# Casimir conductivity of a round wire with diffuse walls

**Result.** A long circular wire of diameter $D$ has fully diffuse walls and no internal scattering. Its carriers all have speed $v$ and together the heat capacity $C$ per volume. Then

$$k=\frac{C v D}{3},\qquad \Lambda_{\rm eff}=D .$$

The comments below derive both statements from the following premises.

1. The wire is an infinite straight cylinder of radius $R=D/2$ along $z$.
2. Phonons travel as rays with one speed $v$ in all directions, whatever their frequency. This is the gray premise.
3. Nothing scatters a phonon between two wall contacts, and the state is steady.
4. The wall is diffuse: the intensity leaving a wall point is the same in all directions into the wire.
5. No net heat crosses the wall, so each wall element sends back the energy flux that it receives.
6. The temperature gradient $G$ is uniform along the wire, and all fluxes are taken to first order in $G$.

## Comment 1: from energy density to intensity

The intensity $I$ is the energy crossing a unit area normal to the ray, per time and per solid angle. Rays within $d\Omega$ carry the energy density $I\,d\Omega/v$. In equilibrium $I$ is isotropic, so the energy density is $u=4\pi I/v$, and

$$I_{\rm eq}(T)=\frac{v\,u(T)}{4\pi},\qquad \frac{dI_{\rm eq}}{dT}=\frac{vC}{4\pi},\qquad C=\frac{du}{dT}.$$

A wall temperature $T_w(z)$ is now defined through the intensity that leaves the wall, $I_w(z)=I_{\rm eq}(T_w(z))$. With $dT_w/dz=G$, first order in $G$ gives

$$I_w(z+\Delta z)=I_w(z)+\frac{vCG}{4\pi}\,\Delta z .$$

## Comment 2: what a phonon remembers

Without internal scattering, the steady transport equation is $\mathbf s\cdot\nabla I=0$, where $\mathbf s$ is the unit vector of travel. The intensity is therefore constant along a ray, and it equals the intensity with which the ray left the wall.

Let $\theta$ be the angle between $\mathbf s$ and $+z$, and let $\ell$ be the distance back along the ray to the wall. The ray started at height $z-\ell\cos\theta$, hence

$$I(\mathbf r,\mathbf s)=I_w(z)-\frac{vCG}{4\pi}\,\ell\cos\theta .$$

The projection of the flight on the cross-section has length $p=\ell\sin\theta$. This $p$ depends on the position in the cross-section and on the azimuth of travel, but not on $\theta$. So $\ell=p/\sin\theta$.

## Comment 3: why a linear wall profile balances

Premise 5 has to be checked, because $T_w(z)$ cannot be prescribed freely. Let $\mathbf n$ be the outward normal at a wall point. The emitted flux is

$$\int_{\rm hemisphere} I_w\cos\chi\,d\Omega=\pi I_w(z),$$

where $\chi$ is the angle to the inward normal. The incident flux is

$$\int_{\mathbf s\cdot\mathbf n>0} I\,(\mathbf s\cdot\mathbf n)\,d\Omega
=\pi I_w(z)-\frac{vCG}{4\pi}\int_{\mathbf s\cdot\mathbf n>0}\ell\cos\theta\,(\mathbf s\cdot\mathbf n)\,d\Omega .$$

Replace $\theta$ by $\pi-\theta$ at fixed azimuth. Then $\ell$ and $\mathbf s\cdot\mathbf n$ keep their values, while $\cos\theta$ changes sign. The last integral converges, since $\ell\,(\mathbf s\cdot\mathbf n)$ is bounded on the wall: with $\varphi$ the azimuth from the normal, $p=2R\cos\varphi$ and $\mathbf s\cdot\mathbf n=\sin\theta\cos\varphi$, so the product is $2R\cos^2\varphi$. The integral is therefore zero, and the incident flux equals the emitted flux at every $z$.

The same argument holds for each frequency separately, with the spectral part of $C$ in place of $C$. A wall that preserves each phonon's frequency and a wall that redistributes energy over frequencies thus both admit this state and give the same heat flux.

## Comment 4: which temperature has the gradient $G$

Inside the wire the distribution is not an equilibrium one, so a local temperature needs a definition. Take the temperature that belongs to the local energy density:

$$\frac1v\int I\,d\Omega
=u(T_w(z))-\frac{CG}{4\pi}\int_0^{2\pi}p\,d\varphi\int_0^\pi\cos\theta\,d\theta
=u(T_w(z)).$$

The factor $\sin\theta$ of the solid angle has cancelled the one in $\ell=p/\sin\theta$. The local temperature equals the wall temperature across the whole section. Its axial gradient is $G$, and it has no radial gradient.

## Comment 5: the flux at one point

The axial heat flux is

$$q(\mathbf r)=\int I\cos\theta\,d\Omega .$$

The isotropic part $I_w(z)$ contributes nothing, and the rest gives

$$q=-\frac{vCG}{4\pi}\int_0^{2\pi}p\,d\varphi\int_0^\pi\cos^2\theta\,d\theta
=-\frac{vCG}{8}\int_0^{2\pi}p\,d\varphi ,$$

because $\int_0^\pi\cos^2\theta\,d\theta=\pi/2$.

At distance $r$ from the axis, measure $\varphi$ from the outward radius to the projected direction of travel. The starting point lies on the circle of radius $R$, so

$$r^2-2rp\cos\varphi+p^2=R^2,
\qquad
p=r\cos\varphi+\sqrt{R^2-r^2\sin^2\varphi}.$$

The positive root is taken because $p\ge0$. The term $r\cos\varphi$ integrates to zero over the full circle. The root gives four equal quarters:

$$\int_0^{2\pi}p\,d\varphi=4R\,E\!\left(\frac{r^2}{R^2}\right),
\qquad
E(m)=\int_0^{\pi/2}\sqrt{1-m\sin^2 t}\;dt .$$

Here $E$ is the complete elliptic integral of the second kind, written with the parameter $m$. Thus

$$q(r)=-\frac{vCGR}{2}\,E\!\left(\frac{r^2}{R^2}\right).$$

On the axis $E(0)=\pi/2$, and at the wall $E(1)=1$. The flux on the axis is $\pi/2$ times the flux at the wall, although the temperature is uniform over the section. A single conductivity for the wire therefore refers to the section average.

## Comment 6: averaging without elliptic integrals

The average follows more simply if the order of integration is exchanged. Fix the projected direction of travel in the laboratory frame and call it $x$. At transverse offset $y$, the section has a chord of length

$$c(y)=2\sqrt{R^2-y^2}.$$

Along this chord, $p$ grows from $0$ to $c$, so $\int p\,dx=c^2/2$. Then

$$\int_A p\,dA=\int_{-R}^{R}\frac{c^2}{2}\,dy
=\int_{-R}^{R}2(R^2-y^2)\,dy=\frac{8R^3}{3}.$$

By the symmetry of the circle, each of the directions in $0\le\varphi<2\pi$ gives the same value. Dividing by the area yields

$$\frac1{\pi R^2}\int_A dA\int_0^{2\pi}p\,d\varphi
=\frac{2\pi}{\pi R^2}\,\frac{8R^3}{3}=\frac{16R}{3}.$$

The mean flux is

$$\bar q=-\frac{vCG}{8}\,\frac{16R}{3}=-\frac{2}{3}vCGR=-\frac{CvD}{3}\,G .$$

The conductivity is defined by $\bar q=-kG$, so

$$\boxed{k=\frac{CvD}{3}}$$

The elliptic form agrees: with $m=r^2/R^2$, the area average of $E$ is $\int_0^1E(m)\,dm=4/3$, which again gives $\bar q=-\tfrac23vCGR$.

The plot below shows the local flux divided by its section average, $q(r)/\bar q=\tfrac34E(r^2/R^2)$, a profile that is the same for all values of $v$, $C$, $G$ and $R$. The ratio falls from 1.18 on the axis to 0.75 at the wall, most steeply close to the wall. It passes through the average at $r=$ 0.73 $R$.

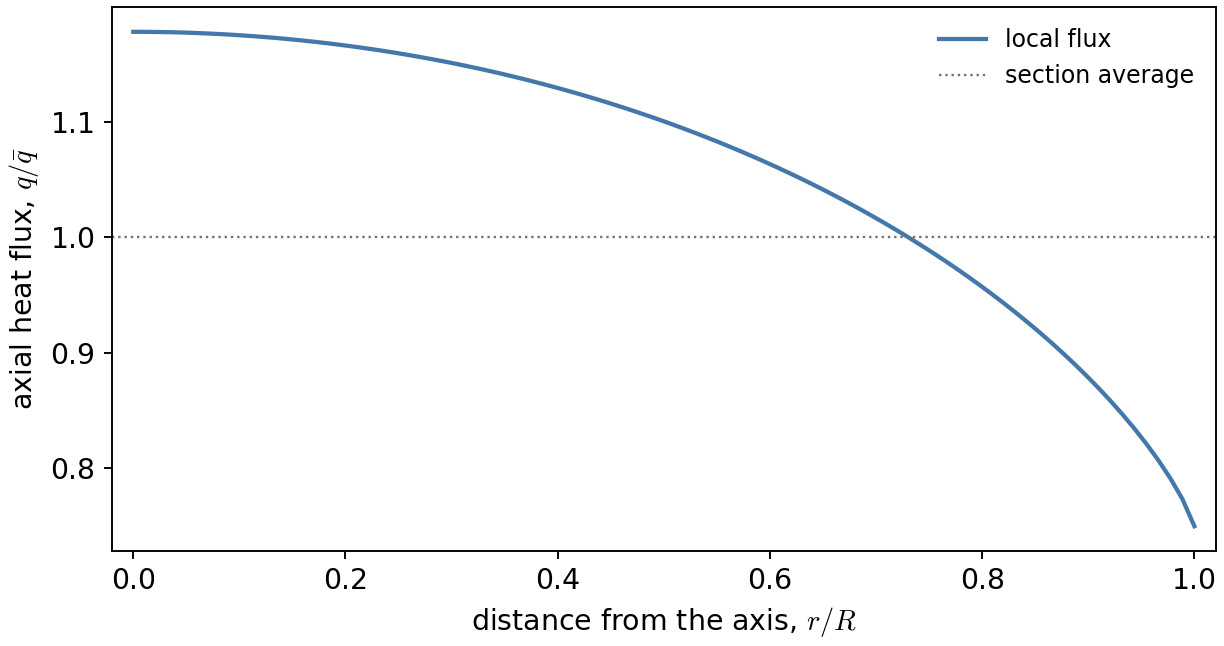

## Comment 7: what the effective path means

The effective path is defined by comparison with a large gray solid that has an internal mean free path $\Lambda$ and relaxes towards local equilibrium. With a uniform gradient, its steady transport equation is

$$\cos\theta\,\frac{dI}{dz}=-\frac{I-I_{\rm eq}}{\Lambda}.$$

To first order in $G$, the derivative on the left is that of $I_{\rm eq}$. The solution is $I=I_{\rm eq}-\Lambda\cos\theta\,vCG/(4\pi)$, and the heat flux is

$$q=-\frac{vCG\Lambda}{4\pi}\,2\pi\int_0^\pi\cos^2\theta\sin\theta\,d\theta
=-\frac{Cv\Lambda}{3}\,G .$$

Equating this conductivity with that of the wire gives $\Lambda_{\rm eff}=D$.

This path is not the plain average of the backward distance $\ell$ over all interior points and directions. That average is

$$\langle\ell\rangle_{\rm vol}
=\frac{1}{4\pi}\,\frac{16R}{3}\int_0^\pi d\theta
=\frac{4R}{3}=\frac{2D}{3}.$$

The heat flux weights each flight with $3\cos^2\theta$ instead of 1. This replaces $\int_0^\pi d\theta=\pi$ by $3\pi/2$ and raises the average from $2D/3$ to $D$.

## Comment 8: the same factor from a random walk

A second derivation follows one packet of energy from wall to wall. Diffuse emission means that the probability of a direction is $\cos\chi\,d\Omega/\pi$. With $\varphi$ measured from the inward normal,

$$\cos\chi=\sin\theta\cos\varphi,\qquad
\ell=\frac{2R\cos\varphi}{\sin\theta},\qquad
-\frac{\pi}{2}<\varphi<\frac{\pi}{2}.$$

The mean flight length and the mean square axial step are

$$\langle\ell\rangle_{\rm wall}
=\frac{2R}{\pi}\int_{-\pi/2}^{\pi/2}\cos^2\varphi\,d\varphi
\int_0^\pi\sin\theta\,d\theta=2R,$$

$$\langle\ell^2\cos^2\theta\rangle_{\rm wall}
=\frac{4R^2}{\pi}\int_{-\pi/2}^{\pi/2}\cos^3\varphi\,d\varphi
\int_0^\pi\cos^2\theta\,d\theta=\frac{8R^2}{3}.$$

The axial step has mean zero by the symmetry $\theta\to\pi-\theta$. Successive flights are independent and identically distributed, because each emission is diffuse and all wall points of the cylinder are equivalent. The mean square flight length is also finite:

$$\langle\ell^2\rangle_{\rm wall}
=\frac{4R^2}{\pi}\,\frac43\,\pi=\frac{16R^2}{3}.$$

The central limit theorem for renewal–reward sums then applies. At long times $t$ the axial displacement is Gaussian with variance $2\mathcal D t$, where

$$\mathcal D=\frac{\langle\ell^2\cos^2\theta\rangle_{\rm wall}}{2\,\langle\ell\rangle_{\rm wall}/v}
=\frac{8R^2/3}{4R/v}=\frac{2vR}{3}=\frac{vD}{3}.$$

Energy that spreads with diffusivity $\mathcal D$ carries the flux $-\mathcal D\,du/dz=-\mathcal D\,C\,G$. Hence $k=C\mathcal D=CvD/3$, in agreement with Comment 6.

## Comment 9: the heat capacity that belongs to the formula

The product $Cv$ needs a heat capacity consistent with the gray speed. Take three acoustic branches, each with $\omega=vK$ for wavevector magnitude $K$, up to the Debye cutoff $\hbar\omega=k_B\Theta_D$. Per volume, the number of modes in $d\omega$ is

$$3\,\frac{4\pi K^2\,dK}{(2\pi)^3}=\frac{3\omega^2\,d\omega}{2\pi^2v^3}.$$

With $x=\hbar\omega/(k_BT)$, the Bose–Einstein occupation gives each mode the heat capacity $k_Bx^2/[4\sinh^2(x/2)]$. Summation over the modes gives

$$C=\frac{3k_B^4T^3}{2\pi^2\hbar^3v^3}\,J,\qquad
J=\int_0^{\Theta_D/T}\frac{x^4}{4\sinh^2(x/2)}\,dx .$$

Insertion into the conductivity leaves

$$k=\frac{k_B^4T^3D}{2\pi^2\hbar^3v^2}\,J .$$

At fixed $T$, $D$ and $\Theta_D$, the conductivity varies as $v^{-2}$: the heat capacity falls as $v^{-3}$, and the carriers transport it at speed $v$.

## Comment 10: a roughened diamond needle

Model the needle as a uniform round wire that satisfies the six premises, with diameter 1000 nm and temperature 30 K. The roughened surface enters as the diffuse wall of premise 4. The gray speed is an assumed model parameter, $v=$ 13000 m/s. The Debye cutoff uses the compiled value $\Theta_D=$ 2250 K for diamond (Råsander 2015, temperature not stated).

The integral is $J=$ 25.98. With an infinite upper limit it would be $4\pi^4/15=$ 25.98, the same to the figures printed. The heat capacity and conductivity of the model are

- $C=$ 1500 J/(m³ K),
- $k=CvD/3=$ 6.51 W/(m K).

Let the temperature fall along the needle by 1000 K per metre. Over one diameter the change is 0.00100 K, less than a thousandth of $T$. The heat flow through the section is

$$\dot Q=\frac{\pi D^2}{4}\,k\,|G| ,$$

which gives 5.12 × 10⁻⁹ W. The flux magnitude is 7670 W/m² on the axis and 4890 W/m² at the wall, with the section average 6510 W/m² between them.

These values belong to the model with the assumed speed. Within it, the needle conducts like a large gray solid of the same $C$ and $v$ whose internal mean free path is 1000 nm, the needle's diameter.